\textbf{Student:} For a crack between two bonded solids I am told that the stress near the tip varies as $r^{-1/2+i\varepsilon}$. A stress is real. What does a complex power of distance mean?

\textbf{Lecturer:} It describes two real stresses at once. Take plane strain, with the crack on $x<0$, $y=0$ and the bonded interface on $x>0$, $y=0$. Solid 1 fills $y>0$ and solid 2 fills $y<0$. Both are isotropic and linear elastic, with shear moduli $\mu_j>0$, Poisson ratios $\nu_j$ and $\kappa_j=3-4\nu_j$. The crack faces carry no traction. The claim is that on the interface, at distance $r$ from the tip,
\begin{equation}
\sigma_{yy}+i\sigma_{xy}\propto r^{-1/2+i\varepsilon},\qquad
\varepsilon=\frac{1}{2\pi}\ln\frac{1-\beta}{1+\beta},
\label{claim}
\end{equation}
\begin{equation}
\beta=\frac{\mu_1(\kappa_2-1)-\mu_2(\kappa_1-1)}{\mu_1(\kappa_2+1)+\mu_2(\kappa_1+1)} .
\label{beta}
\end{equation}
Since $r^{i\varepsilon}=\cos(\varepsilon\ln r)+i\sin(\varepsilon\ln r)$, the factor turns tension into shear and back as $\ln r$ changes. Exchanging the labels of the solids reverses the sign of $\beta$ and of $\varepsilon$.

\textbf{Student:} Then derive it. I would like two routes, so that one can catch a sign error in the other.

\subsection*{First route: complex potentials}

\textbf{Lecturer:} Without body forces, the Kolosov--Muskhelishvili theorem expresses a plane elastic field by two analytic functions $\varphi$ and $\psi$. Put $\omega'=\varphi'+z\varphi''+\psi'$, with $z=x+iy$. On the line $y=0$ the formulas become
\begin{equation}
\begin{aligned}
S&\equiv\sigma_{yy}-i\sigma_{xy}=\varphi'+\overline{\omega'},\\
2\mu W&\equiv 2\mu\,\partial_x(u+iv)=\kappa\varphi'-\overline{\omega'} .
\end{aligned}
\label{km}
\end{equation}
Here $u,v$ are the displacements along $x,y$. Neither half-plane contains a length, so I look for powers of $r$:
\begin{equation}
\varphi_j'=A_jz^{s},\qquad \omega_j'=B_jz^{\bar s},\qquad -\pi\le\theta\le\pi .
\end{equation}

\textbf{Student:} Why does the second function get the conjugate exponent?

\textbf{Lecturer:} Because \eqref{km} contains its conjugate. With $z=re^{i\theta}$, $\overline{z^{\bar s}}=r^{s}e^{-i\theta s}$, so both terms carry the same $r^s$. Different powers of $r$ are linearly independent, so each exponent satisfies its own boundary conditions. Write $p=e^{i\pi s}$. Zero traction on the upper face, $\theta=\pi$, and on the lower face, $\theta=-\pi$, gives
\begin{equation}
pA_1+p^{-1}\bar B_1=0,\qquad p^{-1}A_2+p\bar B_2=0 .
\label{faces}
\end{equation}
On the bonded side, $\theta=0$, traction and displacement gradient are continuous:
\begin{equation}
A_1+\bar B_1=A_2+\bar B_2,\qquad
\frac{\kappa_1A_1-\bar B_1}{\mu_1}=\frac{\kappa_2A_2-\bar B_2}{\mu_2}.
\label{bond}
\end{equation}
Let $q=p^2=e^{2\pi i s}$. From \eqref{faces}, $\bar B_1=-qA_1$ and $\bar B_2=-A_2/q$. The first condition in \eqref{bond} is then $(1-q)A_1=(1-1/q)A_2$, hence $A_2=-qA_1$ if $q\ne1$.

\textbf{Student:} You divided by $1-q$. What did you throw away?

\textbf{Lecturer:} The integer exponents. Finite strain energy near the tip requires $\int_0 r^{2\,\mathrm{Re}\,s}\,r\,dr<\infty$, so $\mathrm{Re}\,s>-1$. A singular stress requires $\mathrm{Re}\,s<0$. No integer lies strictly between $-1$ and $0$, so no singular field of finite energy was lost. The second condition in \eqref{bond} now reads
\begin{equation}
\frac{\kappa_1+q}{\mu_1}=-\frac{1+\kappa_2q}{\mu_2},
\end{equation}
which gives
\begin{equation}
q=-Q,\qquad Q=\frac{\mu_1+\kappa_1\mu_2}{\mu_2+\kappa_2\mu_1}=\frac{1-\beta}{1+\beta}.
\label{Q}
\end{equation}
The last equality follows from \eqref{beta}: with $D$ the denominator of $\beta$, $1-\beta=2(\mu_1+\kappa_1\mu_2)/D$ and $1+\beta=2(\mu_2+\kappa_2\mu_1)/D$.

The solutions of $e^{2\pi is}=-Q$ are $s=n-\tfrac12-i(\ln Q)/(2\pi)$ with integer $n$. The strip $-1<\mathrm{Re}\,s<0$ selects $n=0$:
\begin{equation}
s=-\tfrac12-i\varepsilon .
\end{equation}

\textbf{Student:} There is your sign error. The claim has $+i\varepsilon$.

\textbf{Lecturer:} This is the exponent of $S=\sigma_{yy}-i\sigma_{xy}$. Conjugation gives $\sigma_{yy}+i\sigma_{xy}\propto r^{-1/2+i\varepsilon}$, which is \eqref{claim}.

\subsection*{Second route: surface response and an integral equation}

\textbf{Student:} Now a route without those potentials.

\textbf{Lecturer:} Cut the solids apart along $y=0$ and ask how each surface responds to a traction. For the upper solid take one Fourier component with $k>0$ and the Airy function
\begin{equation}
\Phi=(a+by)e^{ikx-ky}.
\end{equation}
It is biharmonic and decays upward. The stresses are $\sigma_{xx}=\Phi_{yy}$, $\sigma_{yy}=\Phi_{xx}$, $\sigma_{xy}=-\Phi_{xy}$. At $y=0$, let $P$ and $T$ be the amplitudes of $\sigma_{yy}$ and $\sigma_{xy}$:
\begin{equation}
P=-k^2a,\qquad T=ik^2a-ikb,\qquad kb=iT-P .
\end{equation}
Hooke's law gives $2\mu u_x=\sigma_{xx}-\tfrac{3-\kappa}{4}(\sigma_{xx}+\sigma_{yy})$. At the surface this is
\begin{equation}
2\mu u_x=k^2a-\tfrac{\kappa+1}{2}kb=\tfrac{\kappa-1}{2}P-\tfrac{i(\kappa+1)}{2}T .
\label{ux}
\end{equation}
Dividing the full $u_x$ by $ik$ and differentiating in $y$ gives $2\mu u_y=\tfrac{i(\kappa+1)}2P+\tfrac{\kappa+3}{2}T$. The shear law $\mu(u_y+v_x)=\sigma_{xy}$ then yields
\begin{equation}
2\mu v_x=-\tfrac{i(\kappa+1)}{2}P-\tfrac{\kappa-1}{2}T .
\label{vx}
\end{equation}
Add $i$ times \eqref{vx} to \eqref{ux}. The result is $2\mu\hat W=\kappa(P-iT)=\kappa\hat S$.

\textbf{Student:} And for negative $k$? The decay factor changes.

\textbf{Lecturer:} The elastic equations have real coefficients, so \eqref{ux} and \eqref{vx} hold with $i$ replaced by $-i$. Their combination $u_x+iv_x$ then gives $2\mu\hat W=-\hat S$. The lower solid is the mirror image, with $v$ and $\sigma_{xy}$ reversed, which exchanges the two cases. Altogether
\begin{equation}
\begin{aligned}
4\mu_1\hat W_1&=[(\kappa_1-1)+(\kappa_1+1)\,\mathrm{sgn}\,k]\,\hat S,\\
4\mu_2\hat W_2&=[(\kappa_2-1)-(\kappa_2+1)\,\mathrm{sgn}\,k]\,\hat S .
\end{aligned}
\end{equation}
Subtraction gives
\begin{equation}
\hat W_1-\hat W_2=c\,(\mathrm{sgn}\,k-\beta)\hat S,\qquad
c=\frac{\kappa_1+1}{4\mu_1}+\frac{\kappa_2+1}{4\mu_2}.
\end{equation}
With components $e^{ikx}$, multiplication by $\mathrm{sgn}\,k$ is the operation $(i/\pi)\,\mathrm{PV}\!\int S(t)\,dt/(x-t)$. Since $S=0$ on the crack,
\begin{equation}
W_1-W_2=c\left[\frac{i}{\pi}\,\mathrm{PV}\!\int_0^\infty\frac{S(t)}{x-t}\,dt-\beta S(x)\right].
\label{jump}
\end{equation}
Bonding makes this zero for $x>0$.

\textbf{Student:} You want to insert $S=t^s$, but that tail need not be integrable. Is the Fourier step allowed?

\textbf{Lecturer:} Insert $t^se^{-\delta t}$ with $\delta>0$, and let $\delta\to0$ after forming \eqref{jump}. For $-1<\mathrm{Re}\,s<0$ the integral converges at both ends. To evaluate it, set $x=1$ and map $t>1$ to $1/t$:
\begin{equation}
\begin{aligned}
\mathrm{PV}\!\int_0^\infty\frac{t^s}{t-1}\,dt
&=\int_0^1\frac{t^{-s-1}-t^s}{1-t}\,dt\\
&=\Psi(1+s)-\Psi(-s)=-\pi\cot\pi s .
\end{aligned}
\label{cot}
\end{equation}
Here $\Psi$ is the digamma function, and the last step is its reflection formula. By scaling, the integral in \eqref{jump} is $\pi x^s\cot\pi s$, so bonding requires
\begin{equation}
i\cot\pi s=\beta .
\end{equation}
With $q=e^{2\pi is}$, $\cot\pi s=i(q+1)/(q-1)$. Therefore $q=-(1-\beta)/(1+\beta)$, and the strip again gives $s=-\tfrac12-i\varepsilon$. The potentials were not used, yet the sign agrees.

\subsection*{What each route assumes}

\textbf{Student:} So are the assumptions the same?

\textbf{Lecturer:} The shared ones are small strains, isotropic linear elasticity, plane strain, no body force, perfect bonding ahead of the tip and traction-free faces behind it. The first route is local. It assumes a term that is a power of $r$, and finite energy near the tip; it needs no condition at infinity. The second assumes two complete half-planes whose Fourier components decay away from the surface. It also assumes a power-law traction along the interface, reached as the limit of a damped one. Its strip is set by convergence of an integral.

\subsection*{How large can the index be?}

\textbf{Student:} A larger stiffness contrast should surely give a larger $\varepsilon$. Where is the ceiling?

\textbf{Lecturer:} Let us see what \eqref{Q} says. For $0\le\nu_j\le\tfrac12$, plane strain gives $1\le\kappa_j\le3$. Then
\begin{equation}
3(\mu_2+\kappa_2\mu_1)-(\mu_1+\kappa_1\mu_2)=\mu_2(3-\kappa_1)+\mu_1(3\kappa_2-1)>0,
\end{equation}
so $Q<3$. Exchanging the solids gives $1/Q<3$. Hence
\begin{equation}
|\varepsilon|<\frac{\ln3}{2\pi},
\end{equation}
which is 0.175. If solid 1 becomes ever softer, $\mu_1/\mu_2\to0$, then $Q\to\kappa_1$ and
\begin{equation}
\varepsilon\to\frac{\ln\kappa_1}{2\pi}.
\label{soft}
\end{equation}
The ceiling is approached by a soft solid with $\nu_1=0$. For an incompressible soft solid, $\kappa_1=1$, and the limit is zero.

\textbf{Student:} Did you need to exclude negative Poisson ratios?

\textbf{Lecturer:} For this ceiling, yes. For $-1<\nu_j\le\tfrac12$ one has $1\le\kappa_j<7$. The same argument with 7 in place of 3 gives $|\varepsilon|<(\ln7)/(2\pi)$, which is 0.310. By \eqref{soft}, a soft solid with $\nu_1$ close to $-1$ comes as close to that value as desired.

\subsection*{A silicone gel on aluminium nitride}

\textbf{Student:} Try a silicone gel on an AlN substrate. Few pairs could sound less alike.

\textbf{Lecturer:} Put a model gel on top as solid 1, with an assumed shear modulus of 10 kPa and an assumed bulk modulus of 1 GPa. For AlN the compiled stiffnesses (Oses 2018) are $C_{11}=$ 410.5, $C_{12}=$ 148.5, $C_{13}=$ 98.9, $C_{33}=$ 388.5 and $C_{44}=$ 124.6 GPa. These describe a hexagonal crystal, while our derivations need an isotropic solid. I therefore assign to solid 2 the Voigt averages
\begin{equation}
\begin{aligned}
K_2&=\tfrac19(2C_{11}+C_{33}+2C_{12}+4C_{13}),\\
\mu_2&=\tfrac1{15}(2C_{11}+C_{33}-C_{12}-2C_{13}+6C_{44}+3C_{66}),
\end{aligned}
\end{equation}
with $C_{66}=(C_{11}-C_{12})/2$. They are 211 GPa and 134 GPa. In terms of the bulk modulus $K_j$,
\begin{equation}
\kappa_j=1+\frac{6\mu_j}{3K_j+\mu_j}.
\end{equation}
For the model pair $\beta$ is −9.96 × 10⁻⁶ and $\varepsilon$ is 3.17 × 10⁻⁶. The soft limit \eqref{soft} agrees with this $\varepsilon$ to within one percent.

\textbf{Student:} So an enormous stiffness contrast leaves hardly any oscillation. Show me that compressibility is responsible.

\textbf{Lecturer:} Keep the gel's shear modulus, but replace the gel by a model foam with an assumed Poisson ratio of 0. Then $\varepsilon$ is 0.175, just below the ceiling. The gel's index is less than a thousandth of this. The shear moduli are the same in both cases; the change comes from $\kappa_1$.

Compare layers of different Poisson ratio $\nu_1$ on the same substrate: the index $\varepsilon$ is plotted against the layer's shear modulus $\mu_1$, with $\nu_1$ fixed along each curve and the AlN averages $K_2=$ 211 GPa and $\mu_2=$ 134 GPa fixed throughout. While the layer is much softer than the substrate, each curve is nearly level, at a height that falls to zero as $\nu_1$ rises to 1/2. Only as $\mu_1$ approaches $\mu_2$ does the stiffness contrast matter noticeably, and there every curve bends downwards.

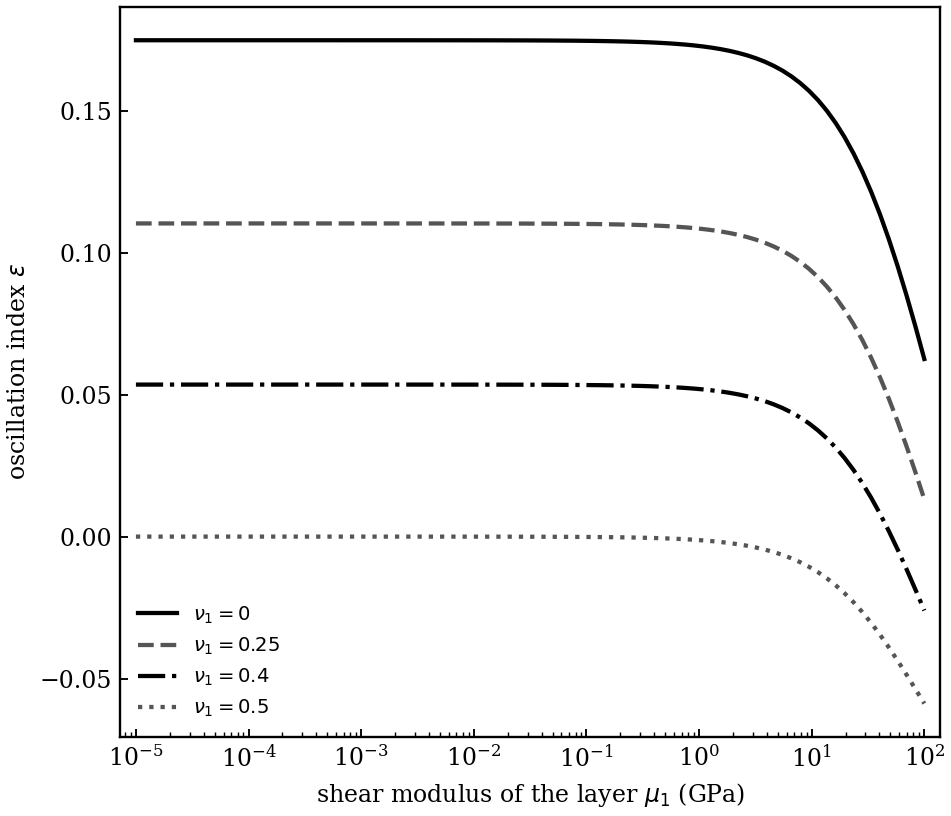

\subsection*{Do the crack faces overlap?}

\textbf{Student:} If the phase keeps turning as $r\to0$, won't the faces pass through each other?

\textbf{Lecturer:} In the linear solution they do, and \eqref{jump} tells us where. Let the traction at $r=L$ on the interface be pure tension $\sigma_0>0$, so $S=\sigma_0(r/L)^{-1/2-i\varepsilon}$. On the crack set $x=-r$. Since $\int_0^\infty t^s\,dt/(t+1)=-\pi/\sin\pi s=\pi/\cosh\pi\varepsilon$,
\begin{equation}
W_1-W_2=-\frac{ic\sigma_0}{\cosh\pi\varepsilon}\left(\frac rL\right)^{-1/2-i\varepsilon}.
\end{equation}
Integrate from the closed tip, using $\partial_x=-\partial_r$. The opening $\Delta v=v_1-v_2$ is
\begin{equation}
\begin{aligned}
\Delta v&=\frac{c\sigma_0L}{\cosh\pi\varepsilon}\,
\mathrm{Re}\,\frac{(r/L)^{1/2-i\varepsilon}}{\tfrac12-i\varepsilon}\\
&\propto r^{1/2}\cos\!\left[\varepsilon\ln(r/L)-\arctan2\varepsilon\right].
\end{aligned}
\end{equation}
It is positive at $r=L$. For $\varepsilon>0$, going towards the tip, it first vanishes at
\begin{equation}
r_c=L\exp\!\left[-\frac{\pi/2-\arctan2\varepsilon}{\varepsilon}\right].
\label{rc}
\end{equation}
Just inside $r_c$ the opening is negative. There the traction-free premise contradicts the impenetrability of the faces.

\textbf{Student:} Give me that distance for both layers.

\textbf{Lecturer:} Take $L=$ 1 mm. For the foam, $r_c$ is 0.859 $\mu$m. For the gel, \eqref{rc} puts $r_c$ 2.15 × 10⁵ decades below $L$. So the gel model's faces stay open from $L$ down to 1 nm, and over that range the phase $\varepsilon\ln r$ turns by 4.38 × 10⁻⁵ rad. In this model the nearly incompressible gel suppresses both the oscillation and the overlap.